# Permitted layer types under local equilibrium

## 1. Premises and conventions

A reaction couple consists of two bodies, the end members, joined along a plane at time $t=0$ and held at uniform, constant temperature $T$ and pressure $P$. Its $c$ components are chemical elements, and amounts are counted in atoms. A composition is a column vector $x=(x_1,\dots,x_c)$ of atomic fractions. With $e=(1,\dots,1)$, every composition obeys $e\cdot x=1$. The chemical potentials per atom form a vector $\mu$, and the fluxes of the components, in atoms per unit area and time, form a vector $J$.

A phase $\varphi$ has a Gibbs energy per atom $g_\varphi(x)$, continuous on the closed set of compositions that the phase can take. For a stoichiometric phase this set is a single point. Two coexisting compositions of one solution count as two phases. Interfaces, stresses and external fields are taken to contribute nothing to the Gibbs energy.

Let $z$ be the distance normal to the contact and $n$ the number of atoms per unit volume. We label planes by

$$\xi=\int_{z_0}^{z} n\,d\hat z-\xi_0 ,$$

where $z_0$ is a plane deep in the left end member through which no atoms pass, and the constant $\xi_0$ puts the original contact at $\xi=0$. The number of atoms between $z_0$ and a plane of fixed $\xi$ does not change, so the fluxes through such a plane obey $e\cdot J=0$. Changes of volume on reaction are absorbed in the relation between $\xi$ and $z$. Widths and velocities are measured in $\xi$, and a prime means $\partial/\partial\xi$.

**Premise 1: planar layers.** All quantities are averaged over planes parallel to the contact and are functions of $\xi$ and $t$. The couple consists of finitely many layers, the end members included. A layer is a maximal interval with a fixed set of $f$ phases. If these have compositions $x^\varphi$ and hold fractions $p_\varphi>0$ of the atoms, the overall composition is

$$x=\sum_{\varphi=1}^{f}p_\varphi x^\varphi,\qquad \sum_{\varphi=1}^{f}p_\varphi=1. \tag{1}$$

The fields are continuously differentiable except at the layer boundaries and at finitely many planes inside the layers, where they and $\mu'$ have finite one-sided limits. These boundaries and planes move with velocities that are continuous for $t>0$. A new layer starts with zero width. A layer is called *diffusion-grown* if one of its boundaries has advanced into neighbouring material, so every new layer of nonzero width is diffusion-grown.

**Premise 2: local equilibrium.** Each plane has a finite vector $\mu$, continuous in $\xi$ even across boundaries, such that

$$\mu\cdot\hat x\le g_\varphi(\hat x) \tag{2}$$

for every phase, present or absent, and every composition $\hat x$ it can take, while

$$\mu\cdot x^\varphi=g_\varphi(x^\varphi) \tag{3}$$

for the phases present. This is the common-tangent condition. By (1) and (3), the material in the plane has the Gibbs energy $\mu\cdot x$ per atom. By (2), any other division of the same overall composition into phases has at least this Gibbs energy. The material is therefore at its minimum.

**Premise 3: independent compositions.** The phase compositions that satisfy (3) at any one value of $\mu$ occurring in the couple are linearly independent.

**Premise 4: transport.** Each component is conserved, and the fluxes are linear in the gradients of the chemical potentials:

$$\frac{\partial x}{\partial t}=-J', \tag{4}$$

$$J=-L\mu'. \tag{5}$$

The Onsager matrix $L$ is finite and symmetric, and it may depend on the local state. It obeys $Le=0$, which together with its symmetry ensures $e\cdot J=0$. All components are mobile, in the sense that

$$y\cdot Ly>0\quad\text{for every vector } y \text{ that is not a multiple of } e. \tag{6}$$

The quantity $-J\cdot\mu'=\mu'\cdot L\mu'$ is the rate at which Gibbs energy is dissipated, per atom.

## 2. The potentials that a layer leaves free

Choose a plane $\xi_1$ inside a layer at which the fields are differentiable, and a phase $\varphi$ present there. Hold its composition $x^\varphi(\xi_1)$ fixed and regard $\mu(\xi)\cdot x^\varphi(\xi_1)$ as a function of $\xi$. By (2) this function nowhere exceeds the constant $g_\varphi(x^\varphi(\xi_1))$, and by (3) it reaches that constant at $\xi_1$. It has a maximum there, so its derivative vanishes. Since $\xi_1$ was arbitrary,

$$x^\varphi\cdot\mu'=0\quad\text{for each phase present},\qquad x\cdot\mu'=0. \tag{7}$$

The second equation follows from the first on weighting with $p_\varphi$ and using (1). These are the Gibbs–Duhem relations at fixed $T$ and $P$. No derivative of $g_\varphi$ was taken, so they hold for solutions and stoichiometric phases alike.

Collect the $f$ compositions as the rows of an $f\times c$ matrix $X$. Then (7) reads

$$X\mu'=0. \tag{8}$$

By the rank–nullity theorem, the solutions of (8) form a space of dimension $c-\operatorname{rank}X$. Premise 3 gives $\operatorname{rank}X=f$, which requires $f\le c$. One can then select $f$ columns of $X$ that form an invertible matrix and solve (8) for the gradients of the corresponding $f$ potentials in terms of the others. A layer of $f$ phases thus has **$c-f$ independent chemical potentials**, which is the Gibbs phase rule at fixed $T$ and $P$.

For stoichiometric phases, Premise 3 has a direct chemical meaning. If coexisting compositions were dependent, there would be numbers $\nu_\varphi$, not all zero, with $\sum_\varphi\nu_\varphi x^\varphi=0$. These numbers describe a balanced reaction among the phases. Multiplying (3) by $\nu_\varphi$ and summing gives $\sum_\varphi\nu_\varphi g_\varphi=0$, an equation from which $\mu$ has dropped out and which is a condition on $T$ and $P$. Premise 3 therefore holds whenever no balanced reaction among the phases has zero Gibbs energy at the temperature and pressure of the anneal. Without the premise, the count is $c-\operatorname{rank}X$. Two polymorphs of a binary compound at their transition temperature, for example, have $f=2$ but $\operatorname{rank}X=1$, and they leave one potential free.

## 3. A layer of $c$ phases is frozen

Call a layer with $f=c$ *invariant*. Its matrix $X$ is square and invertible, so (8), (5) and (4) give in turn

$$\mu'=0,\qquad J=0,\qquad \frac{\partial x}{\partial t}=0. \tag{9}$$

This holds even if the phase fractions vary from plane to plane. A gradient of overall composition in an invariant layer drives no flux, because it produces no gradient of chemical potential.

The frozen composition also fixes the phases. Let $x$ be the composition of a mixture of $c$ phases with all $p_\varphi>0$ and with potentials $\mu$. Suppose that some equilibrium state of the same overall composition has potentials $\hat\mu$. Both states have the minimum Gibbs energy, so $\hat\mu\cdot x=\mu\cdot x$. With (1) and (3) this becomes

$$\sum_\varphi p_\varphi\left[g_\varphi(x^\varphi)-\hat\mu\cdot x^\varphi\right]=0 .$$

Each bracket is non-negative by (2) and each weight is positive, so every bracket vanishes. Hence $X\hat\mu=X\mu$, and $\hat\mu=\mu$. Premise 3 admits no further phase at these potentials, and (1) has a unique solution for the $p_\varphi$ because $X$ is invertible. A composition that is in equilibrium as a mixture of $c$ phases therefore has no other equilibrium state.

Equation (9) concerns the interior of the layer. It leaves open whether a flux arriving from a neighbouring layer could push a boundary forward and deposit $c$ phases behind it. To decide this we need the balance of atoms at the boundary.

## 4. An invariant layer cannot advance

Let a boundary lie at $\xi=s(t)$ and move with velocity $v=ds/dt$. Subscripts $-$ and $+$ denote limits from the left and from the right. For fixed planes $\xi_1<s<\xi_2$, conservation of atoms requires

$$\frac{d}{dt}\int_{\xi_1}^{\xi_2}x\,d\xi=J(\xi_1)-J(\xi_2).$$

Split the integral at $s$, differentiate each part by the Leibniz rule and use (4). The left side becomes

$$J(\xi_1)-J_-+J_+-J(\xi_2)+v\,(x_--x_+).$$

Comparing the two expressions gives the jump condition

$$v\,(x_+-x_-)=J_+-J_- . \tag{10}$$

The same condition holds at a jump of composition inside a layer. In an invariant layer both fluxes vanish, so such a jump stays at rest.

Now let an invariant layer lie to the left of the boundary, and write $y=\mu'_+$ for the gradient at the edge of its neighbour. The neighbour has fewer than $c$ phases. Otherwise it would have the same uniform $\mu$, by (9) and continuity, and hence the same phases by Premise 3, and it would be part of the same layer.

The first step is to find the direction of $y$. Let $x^\varphi$ be the composition of any phase of the invariant layer. For $\xi>s$, equations (2) and (3) and the continuity of $\mu$ give

$$\mu(\xi)\cdot x^\varphi\le g_\varphi(x^\varphi)=\mu(s)\cdot x^\varphi .$$

Subtract the right side, divide by $\xi-s>0$ and let $\xi\to s$. The result is $y\cdot x^\varphi\le0$: on entering the neighbour, the potentials cannot move towards supersaturation of any phase of the invariant layer. Weighting with the phase fractions at the edge of that layer, and applying (7) on the other side, we have

$$y\cdot x_-\le0,\qquad y\cdot x_+=0. \tag{11}$$

The second step is the balance of atoms. With $J_-=0$ from (9) and $J_+=-Ly$ from (5), where $L$ is the matrix at the edge of the neighbour, (10) becomes

$$v\,(x_+-x_-)=-Ly. \tag{12}$$

Take the scalar product with $y$ and use $y\cdot x_+=0$:

$$v\,(y\cdot x_-)=y\cdot Ly. \tag{13}$$

There are two cases.

**The gradient $y$ is not zero.** Then $y$ is not a multiple of $e$, because $y=\lambda e$ would give $y\cdot x_+=\lambda$, and (11) would force $\lambda=0$. By (6) the right side of (13) is positive. Thus $y\cdot x_-$ cannot vanish, and by (11) it is negative. It follows that

$$v=-\frac{y\cdot Ly}{|y\cdot x_-|}<0. \tag{14}$$

The boundary moves to the left, and the invariant layer is consumed.

**The gradient $y$ is zero.** Then (12) requires $v=0$ or $x_+=x_-$. Suppose that $v>0$ at some instant. By continuity $v>0$ during an interval of time, throughout which the first case is excluded and $x_+=x_-$. Each plane overtaken by the boundary enters the invariant layer with the composition $x_+$ and keeps it, by (9). That composition is therefore a mixture of $c$ phases with positive fractions. But it is also the composition of an equilibrium state with fewer than $c$ phases, namely the state at the edge of the neighbour. This contradicts the uniqueness proved in Section 3.

In both cases $v\le0$. The reflection $\xi\to-\xi$ reverses $J$, $\mu'$ and $v$ and leaves the premises unchanged, so the left boundary of an invariant layer cannot move to the left either. Neither boundary can advance.

## 5. The permitted layers and their boundaries

An invariant layer that starts with zero width keeps zero width. One that is present from the start, as an end member, keeps its extent or shrinks. Since $f>c$ is excluded by Premise 3, we have the following result.

**Under Premises 1 to 4, at fixed $T$ and $P$, a diffusion-grown layer has at least one independent chemical potential, and the number of its phases obeys**

$$f\le c-1. \tag{15}$$

The result holds for any Gibbs energies and any Onsager matrix that meet the premises. A binary couple grows single-phase layers and no others, and a ternary couple grows layers of at most two phases.

A boundary is subject to a weaker limit. Because $\mu$ is continuous, the limiting compositions of the phases on both sides satisfy (3) at the same $\mu$, and by Premise 3 there are at most $c$ distinct ones. If the two sides contribute $f_1$ and $f_2$ distinct compositions, of which $k$ are common to both, then

$$f_1+f_2-k\le c. \tag{16}$$

An assemblage of $c$ phases can thus arise in the reaction zone at a boundary, which has no width. The limits are as follows.

| Components | Phases in a grown layer | Independent potentials | Phases meeting at a boundary |
|---|---|---|---|
| 2 | 1 | 1 | at most 2 |
| 3 | 1 or 2 | 2 or 1 | at most 3 |
| 4 | 1, 2 or 3 | 3, 2 or 1 | at most 4 |

For two adjacent layers of $c-1$ stoichiometric phases each, (16) gives $k\ge c-2$. Their sets of phases differ, so $k\le c-2$ as well. One phase is therefore replaced at the boundary and the rest continue through it.

## 6. Growth of a layer with $c-1$ phases

To show that the limit (15) can be reached, we construct a solution of the growth problem. Let all phases be stoichiometric, let the layer contain $c-1$ of them, and let $L$ be constant within it. The solutions of (8) are then the multiples of one fixed vector $a$, with $a\cdot x^\varphi=0$ for each phase of the layer. The potentials allowed by (3) lie on a line,

$$\mu=\mu^A-u\,a, \tag{17}$$

where $\mu^A$ is a point of the line and $u$ has the dimension of energy. For an absent phase $\psi$, condition (2) reads

$$\Delta_\psi(u)=g_\psi-\mu\cdot x^\psi=\Delta_\psi(0)+u\,a\cdot x^\psi\ge0. \tag{18}$$

Phases with $a\cdot x^\psi>0$ bound $u$ from below, and phases with $a\cdot x^\psi<0$ bound it from above. Suppose that these bounds leave an interval of finite, nonzero length, and choose $\mu^A$ so that it is $0\le u\le u_B$. Suppose also that each end, A or B, is set by a single phase, and that every absent phase with $a\cdot x^\psi=0$, for which $\Delta_\psi$ does not depend on $u$, has $\Delta_\psi>0$. At each end one further phase then satisfies (3), making $c$ in all.

Let the left end member contain the phase that ends the interval at A, with or without phases of the layer, and give it the uniform potentials $\mu^A$. Let the right end member be related to B in the same way. Neither carries a flux. Their overall compositions $x^A$ and $x^B$ define two positive numbers,

$$b_A=a\cdot x^A,\qquad b_B=-a\cdot x^B .$$

The layer occupies $\xi_A<\xi<\xi_B$ and has the width $W=\xi_B-\xi_A$. Inside it, (5) and (17) give $J=La\,u'$, so that $a\cdot J=q\,u'$ with $q=a\cdot La$. The vector $a$ is not a multiple of $e$, since it is orthogonal to a composition, and so $q>0$ by (6). Everywhere in the layer $a\cdot x=0$. Equations (4) and (10) then make $a\cdot J$ uniform, and $u$ rises linearly from $0$ to $u_B$. Therefore

$$J=\frac{u_B}{W}\,La. \tag{19}$$

This flux is uniform, so by (4) each plane keeps the composition with which it joined the layer. Denote the compositions deposited at the two boundaries by $\tilde x^A$ and $\tilde x^B$. The jump condition (10) gives

$$v_A(\tilde x^A-x^A)=J,\qquad v_B(\tilde x^B-x^B)=J .$$

Taking scalar products with $a$, and using $a\cdot\tilde x^A=a\cdot\tilde x^B=0$, we obtain the velocities

$$v_A=-\frac{q\,u_B}{b_AW},\qquad v_B=\frac{q\,u_B}{b_BW}. \tag{20}$$

Both boundaries advance into the end members. If the left end member has $c$ phases, the first of these equations is (14) with $y=-a\,u_B/W$ and $x_-=x^A$. Substituting (19) and (20) back into the jump conditions yields

$$\tilde x^A=x^A-\frac{b_A}{q}\,La,\qquad \tilde x^B=x^B+\frac{b_B}{q}\,La. \tag{21}$$

These compositions do not depend on time. The first fills the zone $\xi_A<\xi<0$ and the second the zone $0<\xi<\xi_B$. The jump between them is at rest and the flux is continuous across it, so (10) is satisfied there too.

Finally, $dW/dt=v_B-v_A$ gives $W\,dW/dt=q\,u_B(1/b_A+1/b_B)$. Integrating from $W=0$, and dividing the width between the two zones in the ratio of the speeds, we find

$$W^2=2q\,u_B\left(\frac1{b_A}+\frac1{b_B}\right)t,\qquad \xi_A=-\frac{b_BW}{b_A+b_B},\qquad \xi_B=\frac{b_AW}{b_A+b_B}. \tag{22}$$

Under the suppositions made above, this is a layer of $c-1$ phases that meets all the premises, provided both compositions (21) resolve into positive fractions of those phases. Its squared width is proportional to $u_B$, the range over which its one free potential varies.

## 7. Numerical illustration: a Ti–Al–Si–O contact

Take $c=4$ and order the components as (Ti, Al, Si, O). By (15), a grown layer has at most three phases. Consider a model contact annealed at 800 K for 600 s. On the right is SiO₂. On the left is a four-phase metallization in which Al, Si, TiSi₂ and Al₂O₃ hold the fractions 0.70, 0.10, 0.15 and 0.05 of the atoms.

The model admits ten stoichiometric phases. Four are the elements Ti, Al, Si and O₂, whose Gibbs energies at the temperature and pressure of the anneal are set to zero. The other six are compounds with the following assumed Gibbs energies of formation $G$ per formula unit. All results below belong to this model, and the chemical formulas serve as labels of its phases.

| Compound | Al₂O₃ | SiO₂ | TiSi₂ | TiAl₃ | TiO | TiO₂ |
|---|---|---|---|---|---|---|
| Assumed $G$ (eV) | −14.5 | −7.9 | −1.5 | −1.2 | −4.8 | −8.3 |

**The free potential.** Consider the layer TiSi₂ + Si + Al₂O₃. Its compositions are independent, since TiSi₂ is the sole carrier of titanium among the three and Al₂O₃ the sole carrier of oxygen. Equation (3), written per formula unit, gives

$$\mu_{\rm Si}=0,\qquad \mu_{\rm Ti}=G_{\rm TiSi_2},\qquad 2\mu_{\rm Al}+3\mu_{\rm O}=G_{\rm Al_2O_3}.$$

One potential is free, and we may take $a=(0,3,0,-2)$. At end A, aluminium is present, so $\mu_{\rm Al}=0$ and $\mu_{\rm O}=G_{\rm Al_2O_3}/3$. Along the line (17), $\mu_{\rm Al}=-3u$ and $\mu_{\rm O}=G_{\rm Al_2O_3}/3+2u$. At end B, SiO₂ is present, so $\mu_{\rm O}=G_{\rm SiO_2}/2$. Hence

$$u_B=\frac{3G_{\rm SiO_2}-2G_{\rm Al_2O_3}}{12},$$

which is 0.442 eV. Across the layer, $\mu_{\rm Al}$ falls from zero to -1.325 eV, and $\mu_{\rm O}$ rises from -4.833 eV to -3.950 eV.

Condition (18) must hold for the other seven phases. The table gives $\Delta_\psi$ multiplied by the number of atoms in the formula unit.

| Phase | At A (eV) | At B (eV) |
|---|---|---|
| Al | 0 | 1.325 |
| SiO₂ | 1.767 | 0 |
| Ti | 1.500 | 1.500 |
| O₂ | 9.667 | 7.900 |
| TiAl₃ | 0.300 | 4.275 |
| TiO | 1.533 | 0.650 |
| TiO₂ | 2.867 | 1.100 |

Apart from the two zeros that define the ends, every entry is positive. Each $\Delta_\psi$ is linear in $u$, so all seven are positive inside the interval, and Premise 2 holds. The fourth phase at each end has $a\cdot x^\psi\ne0$ and is therefore independent of the other three, so Premise 3 holds. Four phases meet at each boundary, the limit set by (16).

**Transport.** Assume in the layer the Onsager matrix

$$L_{ij}=\ell\,(w_i\delta_{ij}-w_iw_j),\qquad \ell=\frac{n^2D}{k_BT},$$

where $k_B$ is the Boltzmann constant. The assumed weights $w_i$ are 0.1, 0.2, 0.1 and 0.6, the assumed diffusion coefficient $D$ is 10⁻¹⁵ cm²/s, and the assumed density $n$, the same for all solid phases, is 6 × 10²² atoms per cm³. The weights are positive and sum to one. Consequently $Le=0$ and

$$y\cdot Ly=\ell\sum_i w_i\,(y_i-w\cdot y)^2 ,$$

which is positive unless all $y_i$ are equal. Premise 4 is satisfied.

The components of $La/\ell$ are $w_i(a_i-w\cdot a)$, or 0.06, 0.72, 0.06 and -0.84, and $q/\ell$ is 3.84. By (19), aluminium moves towards the oxide and oxygen towards the metal. For the metallization $b_A=3p_{\rm Al}$, where $p_{\rm Al}$ is the fraction of atoms in the Al phase, so $b_A$ is 2.1. For SiO₂, $b_B=4/3$.

**The grown layer.** Equation (21) gives the compositions of the two zones. By (1), a composition $\tilde x$ in the layer has the fraction $3\tilde x_{\rm Ti}$ of its atoms in TiSi₂, the fraction $\tilde x_{\rm Si}-2\tilde x_{\rm Ti}$ in Si and the fraction $\tfrac52\tilde x_{\rm Al}$ in Al₂O₃. The thicknesses $|\xi_A|/n$ and $\xi_B/n$ follow from (22).

| Zone | TiSi₂ | Si | Al₂O₃ | Thickness (nm) |
|---|---|---|---|---|
| Metal side | 0.0516 | 0.1328 | 0.8156 | 23.4 |
| Oxide side | 0.0625 | 0.3125 | 0.6250 | 36.8 |

All six fractions are positive, so the solution is admissible and the limit $f=c-1$ is reached.

The four-phase metallization, to the left of A, has uniform potentials and carries no flux, whereas the three-phase layer between A and B sustains a gradient, as the profiles of $\mu_{\rm Al}$ and $\mu_{\rm O}$ after 600 s at 800 K show. Across the layer $\mu_{\rm Al}$ falls linearly by 1.325 eV and $\mu_{\rm O}$ rises by 0.883 eV, so that $2\mu_{\rm Al}+3\mu_{\rm O}$ stays constant and both follow the one free potential $u$. To the right of B they keep the uniform values given to the SiO₂ end member.

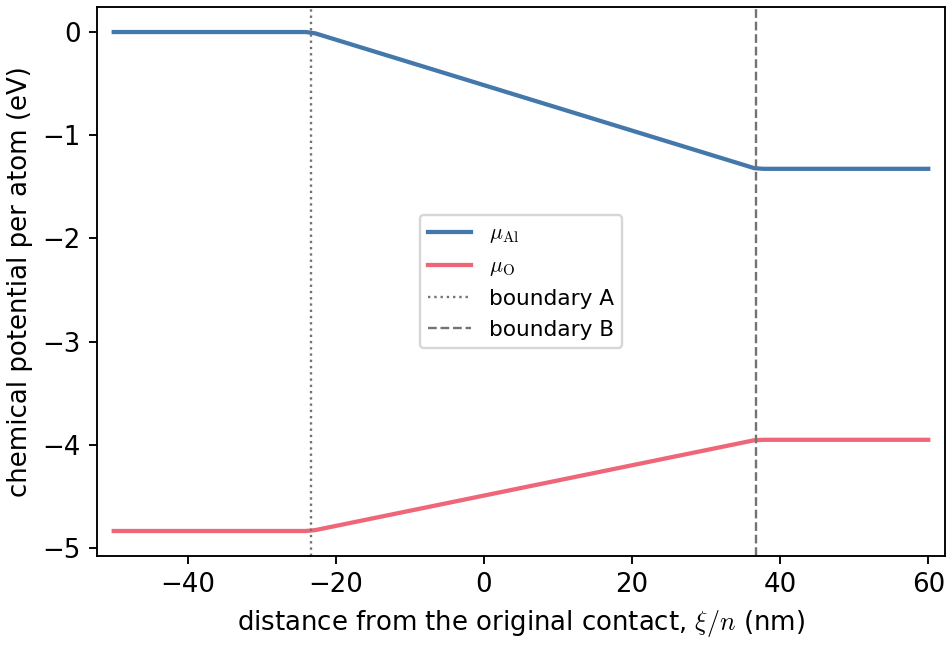

The five phases in the couple admit one balanced reaction, $4\,{\rm Al}+3\,{\rm SiO_2}\to2\,{\rm Al_2O_3}+3\,{\rm Si}$, which releases the Gibbs energy $12u_B$. The metallization loses $p_{\rm Al}|\xi_A|$ atoms of the Al phase per unit area, so the release per unit area is $b_Au_B|\xi_A|$, or 208 J/m². The dissipation in the layer proceeds at the rate $q\,u_B^2/W$ per unit area. Its time integral is $2q\,u_B^2t/W$, which by (22) equals the same $b_Au_B|\xi_A|$.

At the end of the anneal the three-phase layer of the model is 60.2 nm thick. The four-phase metallization, which has no free potential and carries no flux, has lost 23.4 nm and is receding, in accordance with (14), at 0.0195 nm/s.